# Dynamical Coulomb blockade on a silicon donor: comments on limits and scaling

**On the model.** One spin-degenerate donor level couples to two wide-band leads with widths $\Gamma_L>\Gamma_R>0$. Define

$$\Gamma=\Gamma_L+\Gamma_R,\qquad a=\frac{\Gamma_L-\Gamma_R}{\Gamma},\qquad c_{L,R}=1\pm a .$$

The lead chemical potentials are $\mu_{L,R}=\pm W/2$, where $W$ is the bias energy. The Kohn–Sham (KS) level is $\varepsilon=v+v_{\rm Hxc}(n)$, with $n$ between 0 and 2.

For the isolated level the energies at $n=0,1,2$ are $0$, $v$ and $2v+U$. Straight lines between them have slopes $v$ and $v+U$. Equating the KS level to the slope gives $v_{\rm Hxc}=0$ for $n<1$ and $v_{\rm Hxc}=U$ for $n>1$. The model keeps this step at finite coupling, temperature and bias, and uses it adiabatically.

**On the equation of motion.** Let $A$ be the level amplitude fed by a lead state of energy $E$, with the phase and the tunnelling amplitude removed. Then

$$\hbar\dot A=[i(E-\varepsilon)-\Gamma/2]A+1,\qquad n=\sum_\alpha c_\alpha\Gamma\int\frac{dE}{2\pi}f_\alpha|A|^2 .$$

Since $\hbar\,d|A|^2/dt=-\Gamma|A|^2+2\,{\rm Re}A$, Fourier transformation of the Fermi function gives, once the initial state has decayed,

$$\hbar\dot n=-\Gamma\,[n-N(t)],$$

$$N=\sum_\alpha c_\alpha\left\{\frac12-\frac{kT}{\hbar}\int_0^\infty d\tau\,\frac{e^{-\Gamma\tau/2\hbar}}{\sinh(\pi kT\tau/\hbar)}\sin\left[\int_{t-\tau}^{t}\frac{\varepsilon(t')-\mu_\alpha}{\hbar}dt'\right]\right\}.$$

For a constant level, $N$ is the steady density $n_s(\varepsilon)$.

**On the missing steady state.** $n_s$ is a sum of Fermi functions convolved with a Lorentzian, so it falls strictly from 2 to 0. Hence $n_s(\varepsilon^*)=1$ has one root. Neither branch has a solution when $n_s(v)>1>n_s(v+U)$, which is the same as

$$\varepsilon^*-U<v<\varepsilon^* .$$

The window in $v$ has width $U$ at every $T$, $\Gamma$, $W$ and $a$; these four parameters move it through $\varepsilon^*$.

Suppose the level stayed at $v$ from some time on. Then $n\to n_s(v)>1$, which contradicts the lower branch. The upper branch fails likewise. The evolution therefore has no last switch, unless it is held at $n=1$, where the step assigns no value.

**On dimensions.** The root has the form $\varepsilon^*/\Gamma=F(W/\Gamma,\,kT/\Gamma,\,a)$, without $U$. Times scale as $\hbar/\Gamma$. The kernel contains two decay rates, $\pi kT/\hbar$ and $\Gamma/2\hbar$, which are equal at $T_\times=\Gamma/(2\pi k)$.

**On the thermal limit, $\Gamma/kT\to0$.** The condition $\sum_\alpha c_\alpha f_\alpha=1$ reduces to

$$\sinh\frac{\varepsilon^*}{kT}=a\,\sinh\frac{W}{2kT}.$$

Expanding $e^{-\Gamma\tau/2\hbar}$ to first order gives the leading shift from tunnelling. With $u_\alpha=(\varepsilon^*-\mu_\alpha)/kT$,

$$\delta\varepsilon=2\Gamma\,\frac{\sum_\alpha c_\alpha S(u_\alpha)}{\sum_\alpha c_\alpha\,{\rm sech}^2(u_\alpha/2)},\qquad S(u)=\int_0^\infty\frac{s\sin(us)}{\sinh(\pi s)}ds .$$

**On the cold limit, $kT/\Gamma\to0$.** The kernel integral becomes an arctangent:

$$(1+a)\arctan\frac{W-2\varepsilon^*}{\Gamma}=(1-a)\arctan\frac{W+2\varepsilon^*}{\Gamma}.$$

Expanding $1/\sinh$ to the next order gives the leading thermal shift. With $x_\alpha=\varepsilon^*-\mu_\alpha$ and $D_\alpha=x_\alpha^2+\Gamma^2/4$,

$$\delta\varepsilon=\frac{\pi^2(kT)^2}{3}\,\frac{\sum_\alpha c_\alpha x_\alpha/D_\alpha^2}{\sum_\alpha c_\alpha/D_\alpha}.$$

**On bias and asymmetry.** Put $r=\Gamma_R/\Gamma_L$ and $q=\tan(\pi r/2)$. Expansion of the two threshold equations at $W>0$ gives:

| Regime | Thermal $\varepsilon^*$ | Cold $\varepsilon^*$ |
|---|---|---|
| $W\to0$ | $\frac{aW}{2}+\frac{kT}{6}a(1-a^2)\left(\frac{W}{2kT}\right)^3$ | $\frac{aW}{2}+\frac{\Gamma}{3}a(1-a^2)\left(\frac{W}{\Gamma}\right)^3$ |
| $W\to\infty$ | $\frac W2+kT\ln a+kT(a^{-2}-1)e^{-W/kT}$ | $\frac W2-\frac{\Gamma q}{2}+\frac{r(1+q^2)\Gamma^2}{4W}$ |
| $a\to0$ | $a\,kT\sinh\frac{W}{2kT}$ | $\frac{a\Gamma}{2}\left(1+\frac{W^2}{\Gamma^2}\right)\arctan\frac W\Gamma$ |
| $a\to1$ | $\frac W2-(1-a)kT\tanh\frac{W}{2kT}$ | $\frac W2-\frac{(1-a)\Gamma}{4}\arctan\frac{2W}{\Gamma}$ |

Equating the leading small-bias line $aW/2$ with the large-bias line, correction terms dropped, locates the crossovers:

$$W_\times^{\rm th}=\frac{2kT\ln(1/a)}{1-a},\qquad W_\times^{\rm cold}=\frac{\Gamma q}{1-a}.$$

**On polarity.** Reversing $W$ reverses $\varepsilon^*$. For $v>0$ a reverse bias gives $\varepsilon^*<0<v$, and the lower branch holds a steady state. Forward bias opens the window at $W_{\rm on}$ and closes it at $W_{\rm off}$. In the thermal limit

$$W_{\rm on}=2kT\,{\rm arsinh}\frac{\sinh(v/kT)}{a},\qquad W_{\rm off}=2kT\,{\rm arsinh}\frac{\sinh[(v+U)/kT]}{a}.$$

For $-U<v<0$ the window is already open at $W=0$.

**On the charging cycle.** The bare step sets no amplitude. Regularise it with a dead band: the level jumps up when $n$ reaches $1+\eta$ and down when $n$ reaches $1-\eta$. Take $kT\gg\Gamma$ and dwell times long compared with the memory time $\hbar/(\pi kT)$. Then $N(t)$ follows $n_s(\varepsilon(t))$, and the density relaxes exponentially. With $p=n_s(v)-1$ and $m=1-n_s(v+U)$, the charging and discharging times are

$$t_c=\frac{\hbar}{\Gamma}\ln\frac{p+\eta}{p-\eta},\qquad t_d=\frac{\hbar}{\Gamma}\ln\frac{m+\eta}{m-\eta}.$$

- **Small $\eta$:** the period tends to $(2\hbar\eta/\Gamma)(1/p+1/m)$, and the charging share to $m/(p+m)$.
- **Large $\eta$:** the period diverges logarithmically as $\eta\to\min(p,m)$.
- **Small $U$ at mid-window:** $p\simeq m\simeq U|n_s'(\varepsilon^*)|/2$, so for $\eta\ll p$ the period is $8\hbar\eta/(\Gamma U|n_s'|)$.
- **Large $U$ at fixed $v$:** $m\to1$, and $U$ drops out of the period.

The shorter dwell equals the memory time at $\eta_\times=\Gamma\max(p,m)/(2\pi kT)$, from the small-$\eta$ form. The relaxation law requires $\eta\gg\eta_\times$.

**On smoothing instead of a dead band.** Let $v_{\rm Hxc}$ rise linearly from 0 to $U$ between $1-\eta$ and $1+\eta$. A steady state now exists, with $\varepsilon\to\varepsilon^*$ as $\eta\to0$. Under the relaxation law a small deviation decays at the rate $(\Gamma/\hbar)(1+U|n_s'|/2\eta)$, so there is no cycle. This conclusion needs a rate well below $\pi kT/\hbar$. For a steep ramp that means $\eta\gg\eta_r=\Gamma U|n_s'|/(2\pi kT)$.

**On numbers for the donor transistor.** For a hydrogenic 1s envelope of radius $a_d$ in a dielectric continuum,

$$U=\frac58\,\frac{e^2}{4\pi\varepsilon_0\varepsilon_r a_d}.$$

The model uses the compiled static dielectric constant of Si, $\varepsilon_r=$ 11.7 at 300 K (Ioffe Institute), as a fixed input. It assumes $a_d=$ 2.5 nm, $\Gamma_L=$ 0.008 meV, $\Gamma_R=$ 0.002 meV and $\eta=$ 0.1. The operating point is $T=$ 4 K, $W=$ 10 meV and $v=$ 2 meV.

| Model quantity | Value |
|---|---|
| $U$ | 30.8 meV |
| $a$ | 0.600 |
| $kT$ | 0.345 meV |
| $T_\times$ | 0.0185 K |
| $W_\times^{\rm th}$ | 0.880 meV |
| $W_\times^{\rm cold}$ | 0.0104 meV |
| thermal $\varepsilon^*$ | 4.82 meV |
| tunnelling shift $\delta\varepsilon$ | −0.00135 meV |
| $W_{\rm on}$ | 4.35 meV |
| $W_{\rm off}$ | 65.9 meV |
| $n_s(v)$, thermal limit | 1.60 |
| $t_c$ | 22.2 ps |
| $t_d$ | 13.2 ps |
| $\hbar/(\pi kT)$ | 0.608 ps |
| $\eta_\times$ | 0.00462 |
| $\eta_r$ | 0.155 |

The bias lies between $W_{\rm on}$ and $W_{\rm off}$, so neither branch has a steady state. Both dwell times exceed ten memory times, and the dead-band model charges and discharges with period 35.4 ps. The assumed $\eta$ is smaller than $\eta_r$, so the relaxation law does not decide the stability of a smooth ramp of that width; the full memory integral is needed there.

At which biases does the donor level have no steady state? The window edges $\varepsilon^*$ and $\varepsilon^*-U$ are plotted against $W$ in the thermal limit, with $T=$ 4 K, $a=$ 0.600 and $U=$ 30.8 meV held fixed. The horizontal line at $v=$ 2 meV lies between the edges, where no steady state exists, from $W_{\rm on}=$ 4.35 meV to $W_{\rm off}=$ 65.9 meV.

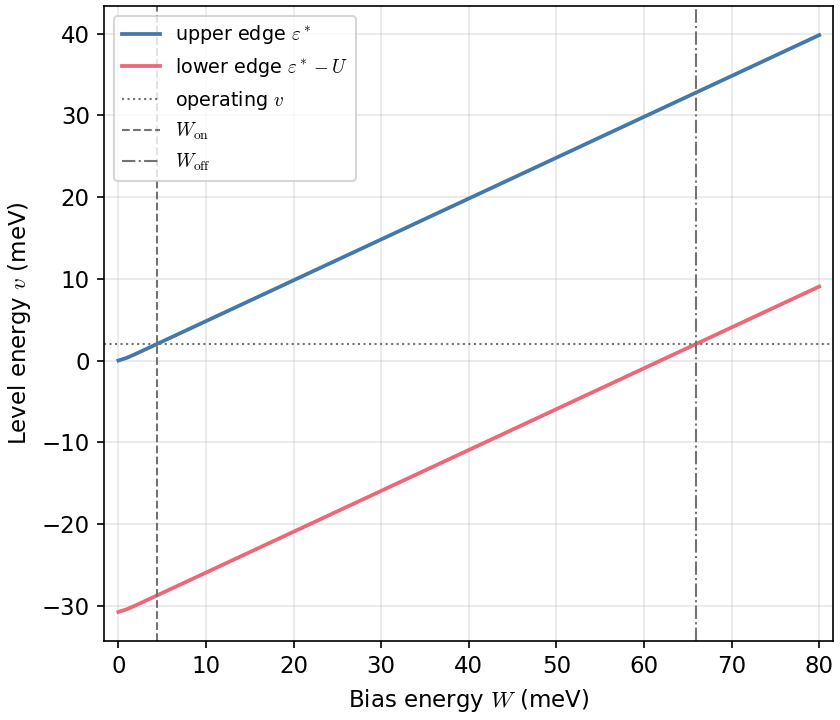

